# Pauli limit and spin separation of the first-order Douglas–Kroll–Hess Hamiltonian

## Premises

An electron of mass $m$ moves in a static, real potential energy $V(\mathbf r)$, without vector potential. Units are SI, $\mathbf p=-i\hbar\nabla$, $p=|\mathbf p|$, and $\boldsymbol\sigma$ are the Pauli matrices. The Dirac Hamiltonian is

$$H=\begin{pmatrix}mc^2+V&c\,\boldsymbol\sigma\cdot\mathbf p\\ c\,\boldsymbol\sigma\cdot\mathbf p&-mc^2+V\end{pmatrix}.$$

Define the following functions of $p$, all diagonal in plane waves:

$$x=\frac{p}{mc}=\tan\theta,\qquad \gamma=\sqrt{1+x^2},\qquad E_p=\gamma mc^2,$$

$$A=\sqrt{\frac{E_p+mc^2}{2E_p}}=\cos\frac\theta2,\qquad K=\frac{c}{E_p+mc^2},\qquad S=AKp=\sin\frac\theta2 .$$

The unitary operator

$$U=A\begin{pmatrix}1&K\boldsymbol\sigma\cdot\mathbf p\\-K\boldsymbol\sigma\cdot\mathbf p&1\end{pmatrix}$$

turns the free Hamiltonian into $\mathrm{diag}(E_p,-E_p)$. The upper left block of $UHU^\dagger$, less $mc^2$, is the first-order Douglas–Kroll–Hess (DKH1) Hamiltonian:

$$h=T+AVA+AK\,(\boldsymbol\sigma\cdot\mathbf p)V(\boldsymbol\sigma\cdot\mathbf p)\,KA,\qquad T=E_p-mc^2 .$$

## General statement

**Spin separation.** With repeated indices summed, $\sigma_\mu\sigma_\nu=\delta_{\mu\nu}+i\epsilon_{\mu\nu\lambda}\sigma_\lambda$ gives

$$(\boldsymbol\sigma\cdot\mathbf p)V(\boldsymbol\sigma\cdot\mathbf p)=\mathbf p\cdot V\mathbf p+i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p).$$

Hence $h=h_{\rm sf}+h_{\rm so}$, with the spin-free and spin–orbit parts

$$h_{\rm sf}=T+AVA+AK\,\mathbf p\cdot V\mathbf p\,KA,\qquad h_{\rm so}=AK\,i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p)\,KA .$$

Between plane waves of momenta $p'\mathbf n'$ and $p\,\mathbf n$, with unit vectors $\mathbf n'$, $\mathbf n$ and potential matrix element $V_{\mathbf p'\mathbf p}$,

$$\langle\mathbf p'|h-T|\mathbf p\rangle=V_{\mathbf p'\mathbf p}\left[A'A+S'S\,\mathbf n'\cdot\mathbf n+iS'S\,\boldsymbol\sigma\cdot(\mathbf n'\times\mathbf n)\right].\tag{1}$$

**Pauli limit.** Expand in $1/c$ at fixed $m$, $V$ and momenta. The series of $\gamma$ converges for $x<1$, its branch points being $x=\pm i$. Then

$$A=1-\frac{p^2}{8m^2c^2}+O(c^{-4}),\qquad AK=\frac1{2mc}+O(c^{-3}).$$

The spin-free terms of order $c^{-2}$ that contain $V$ form a double commutator:

$$\frac{2\,\mathbf p\cdot V\mathbf p-p^2V-Vp^2}{8m^2c^2}=-\frac{[p_\mu,[p_\mu,V]]}{8m^2c^2}=\frac{\hbar^2\nabla^2V}{8m^2c^2}.$$

Since $\mathbf p\times\mathbf p=0$, one has $i\,\mathbf pV\times\mathbf p=\hbar\nabla V\times\mathbf p$. Expanding $T$ as well,

$$h=\frac{p^2}{2m}+V-\frac{p^4}{8m^3c^2}+\frac{\hbar^2\nabla^2V}{8m^2c^2}+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2c^2}+O(c^{-4}).\tag{2}$$

The mass–velocity and Darwin terms come from $h_{\rm sf}$, the last term from $h_{\rm so}$.

**Damping.** The spin–orbit term of (2) is that of (1) with $S$ replaced by $x/2$. Each matrix element of $h_{\rm so}$ therefore equals its Pauli value times $d(p')\,d(p)$, where

$$d=\frac{2S}{x}=\sqrt{\frac{2}{\gamma(\gamma+1)}}\le1 .\tag{3}$$

For $x\to\infty$, $d\sim\sqrt2/x$. Since $S^2<1/2$, the spin–orbit block of (1) has a norm of at most $|V_{\mathbf p'\mathbf p}|/2$ at any momenta.

## Model: a p level made of six plane waves

Put a point nucleus of charge $Ze$ at the origin of a periodic cube of edge $a$, with a uniform compensating background. The matrix elements between normalised plane waves are

$$V_{\mathbf p'\mathbf p}=-\frac{Ze^2\hbar^2}{\varepsilon_0a^3|\mathbf p'-\mathbf p|^2}\quad(\mathbf p'\ne\mathbf p),\qquad V_{\mathbf p\mathbf p}=0 .$$

Keep the lowest shell of nonzero momentum: $p=2\pi\hbar/a$ and $\mathbf n=\pm\mathbf e_x,\pm\mathbf e_y,\pm\mathbf e_z$. This truncation defines the model. Because $U$ is diagonal in momentum, (1) holds within the shell, where $T$, $A$ and $S$ are numbers.

Each wave couples to its four perpendicular neighbours with $-u$ and to its opposite with $-u/2$, where

$$u=\frac{Ze^2}{8\pi^2\varepsilon_0a}.$$

Inversion $\mathbf n\to-\mathbf n$ sorts the eigenvectors of $V$:

| Label | Amplitudes on the six waves | Number | Eigenvalue |
|---|---|---|---|
| s | all equal | 1 | $V_s=-4u-u/2=-9u/2$ |
| p | odd | 3 | $V_p=u/2$ |
| d | even, with zero sum | 2 | $V_d=2u-u/2=3u/2$ |

The Hamiltonian $h$ commutes with inversion. The odd triplet $|\mu\rangle=(|{+\mathbf e_\mu}\rangle-|{-\mathbf e_\mu}\rangle)/\sqrt2$, times spin, is thus an invariant space of six states.

## Solution in closed form

**Spin-free part.** The factor $\mathbf n'\cdot\mathbf n$ removes the perpendicular couplings and reverses the sign of the opposite one. On the triplet,

$$h_{\rm sf}=T+\frac u2\,(A^2-S^2)=T+\frac{u}{2\gamma}.$$

**Spin–orbit part.** The factor $\mathbf n'\times\mathbf n$ removes the opposite coupling. For $\mu\ne\nu$, the four pairs $(\pm\mathbf e_\mu,\pm\mathbf e_\nu)$ contribute equally, each with weight $1/2$:

$$\langle\mu|h_{\rm so}|\nu\rangle=-2iuS^2\epsilon_{\mu\nu\lambda}\sigma_\lambda .$$

The matrices $(\ell_\lambda)_{\mu\nu}=-i\epsilon_{\lambda\mu\nu}$ represent angular momentum 1 in units of $\hbar$. So

$$h=T+\frac{u}{2\gamma}+2uS^2\,\boldsymbol\sigma\cdot\boldsymbol\ell,\qquad S^2=\frac12\left(1-\frac1\gamma\right).\tag{4}$$

Coupling to spin gives $\boldsymbol\sigma\cdot\boldsymbol\ell=j(j+1)-11/4$, which is $-2$ for the doublet $j=1/2$ and $+1$ for the quartet $j=3/2$. The levels and their splitting are

$$\varepsilon_{1/2}=T+\frac u2-5uS^2,\qquad \varepsilon_{3/2}=T+\frac u2+uS^2,$$

$$\Delta_1=\varepsilon_{3/2}-\varepsilon_{1/2}=6uS^2=3u\left(1-\frac1\gamma\right).\tag{5}$$

The weighted mean $(\varepsilon_{1/2}+2\varepsilon_{3/2})/3$ is the spin-free level: $h_{\rm sf}$ fixes the centre, and $h_{\rm so}$ fixes the splitting.

## Comparison with the general statement

The coupling $u$ does not contain $c$. Expanding (4) gives

$$h=\frac{p^2}{2m}+\frac u2-\frac{p^4}{8m^3c^2}-\frac{ux^2}{4}+\frac{ux^2}{2}\,\boldsymbol\sigma\cdot\boldsymbol\ell+O(c^{-4}).$$

The first three terms are those of (2). The other two follow from (2) independently.

- **Darwin term.** In the cell, Poisson's equation reads $\nabla^2V=(Ze^2/\varepsilon_0)[\delta(\mathbf r)-a^{-3}]$. The triplet functions are sines and vanish at the nucleus. The background leaves $-\hbar^2Ze^2/(8m^2c^2\varepsilon_0a^3)=-ux^2/4$.
- **Spin–orbit term.** The matrix element of $\hbar\nabla V$ is $i(\mathbf p'-\mathbf p)V_{\mathbf p'\mathbf p}$. The last term of (2) thus has the elements $i(x^2/4)V_{\mathbf p'\mathbf p}\,\boldsymbol\sigma\cdot(\mathbf n'\times\mathbf n)$, which give $(ux^2/2)\,\boldsymbol\sigma\cdot\boldsymbol\ell$ on the triplet.

The Pauli splitting is therefore

$$\Delta_{\rm P}=\frac32ux^2,\qquad \frac{\Delta_1}{\Delta_{\rm P}}=\frac{2}{\gamma(\gamma+1)}=d^2,\tag{6}$$

as (3) requires for $p'=p$. As $x\to\infty$, $\Delta_{\rm P}/u$ grows without bound, while $\Delta_1/u\to3$.

## The Dirac levels of the same model

The two sums that led to (4) give, on the triplet,

$$(\boldsymbol\sigma\cdot\mathbf n)V(\boldsymbol\sigma\cdot\mathbf n)=-\frac u2+2u\,\boldsymbol\sigma\cdot\boldsymbol\ell .$$

Its eigenvalues are $W_{1/2}=V_s$ and $W_{3/2}=V_d$. Since $(\boldsymbol\sigma\cdot\mathbf n)^2=1$, a p state $\varphi$ of given $j$ has a partner $(\boldsymbol\sigma\cdot\mathbf n)\varphi$ that is an eigenvector of $V$ with eigenvalue $W_j$. The partner is an s state for the doublet and a d state for the quartet. Thus $\Delta_1=S^2(V_d-V_s)$: the weight of the lower component times the difference of the potentials acting on it.

In the basis $(\varphi,0)$, $(0,\boldsymbol\sigma\cdot\mathbf n\,\varphi)$, the Dirac Hamiltonian is

$$\begin{pmatrix}mc^2+V_p&cp\\cp&-mc^2+W_j\end{pmatrix}.$$

Put $\delta_j=(V_p-W_j)/2$, so that $\delta_{1/2}=5u/2$ and $\delta_{3/2}=-u/2$. The upper root, less $mc^2$, is

$$\varepsilon_j^{\rm D}=V_p-\delta_j+\sqrt{(mc^2+\delta_j)^2+c^2p^2}-mc^2=\varepsilon_j+\frac{\delta_j^2c^2p^2}{2E_p^3}+O(\delta_j^3).$$

DKH1 is the Dirac level through first order in $u$, at every $p$. The remainder starts at order $c^{-4}$, so both have the same Pauli limit. The Dirac splitting is

$$\Delta_{\rm D}=3u+\sqrt{(mc^2-u/2)^2+c^2p^2}-\sqrt{(mc^2+5u/2)^2+c^2p^2}.\tag{7}$$

## Numbers

Take $Z$ = 74, the nuclear charge of tungsten, and four assumed cube edges that set the momentum of the shell. The splittings from (5)–(7) are those of the model, not of the tungsten atom.

| $a$ (Å) | $x$ | $u$ (eV) | $d^2$ | $\Delta_{\rm P}$ (eV) | $\Delta_1$ (eV) | $\Delta_{\rm D}$ (eV) |
|---|---|---|---|---|---|---|
| 0.5 | 0.0485 | 339 | 0.998 | 1.198 | 1.196 | 1.194 |
| 0.1 | 0.243 | 1700 | 0.958 | 149.8 | 143.5 | 142.5 |
| 0.02 | 1.21 | 8480 | 0.495 | 1.872 × 10⁴ | 9258 | 9101 |
| 0.005 | 4.85 | 3.39 × 10⁴ | 0.0678 | 1.198 × 10⁶ | 8.122 × 10⁴ | 7.992 × 10⁴ |

In the first row $\Delta_{\rm P}$ exceeds $\Delta_{\rm D}$ by 0.31 %, and $\Delta_1$ lies between them. In all four rows $\Delta_1$ exceeds $\Delta_{\rm D}$; the largest relative excess, in the third row, is 1.7 %. The last two rows have $x>1$, outside the range of the expansion (2). There the undamped Pauli operator gives 2.06 and 15.0 times the Dirac splitting.

The three splittings agree at small $x$ and part as $x$ approaches 1: $\Delta_{\rm P}/u$ keeps growing as $x^2$, while $\Delta_1/u$ levels off towards 3 and stays so close to $\Delta_{\rm D}/u$ that the two curves nearly coincide. The figure shows (5)–(7) in units of $u$ at fixed $Z$ = 74, with the cube edge $a$ varied, which sets both $x$ and $u$.

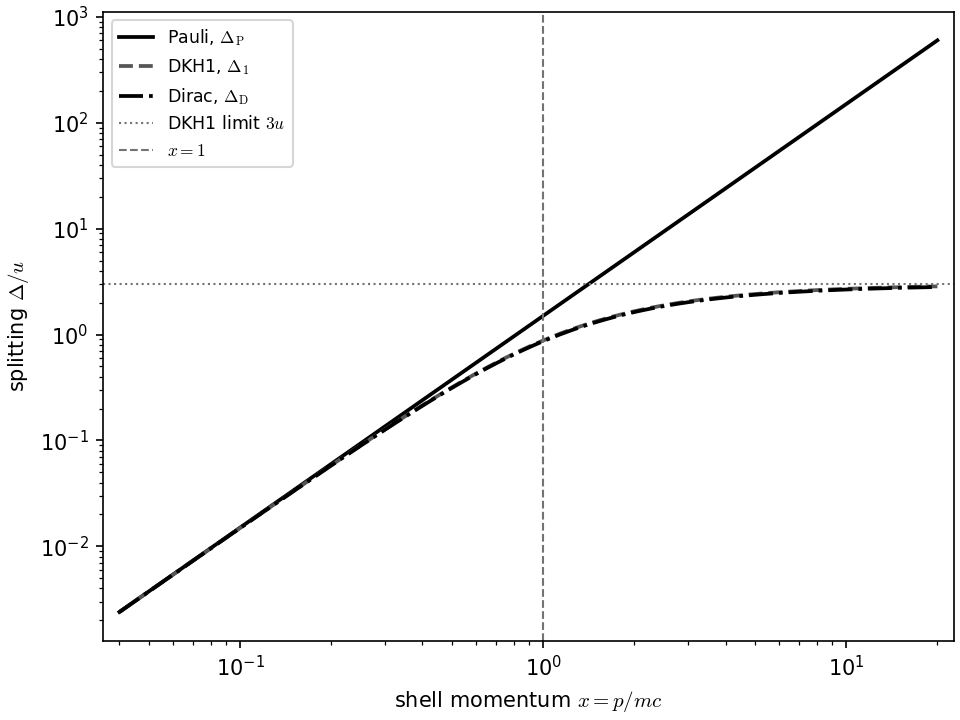

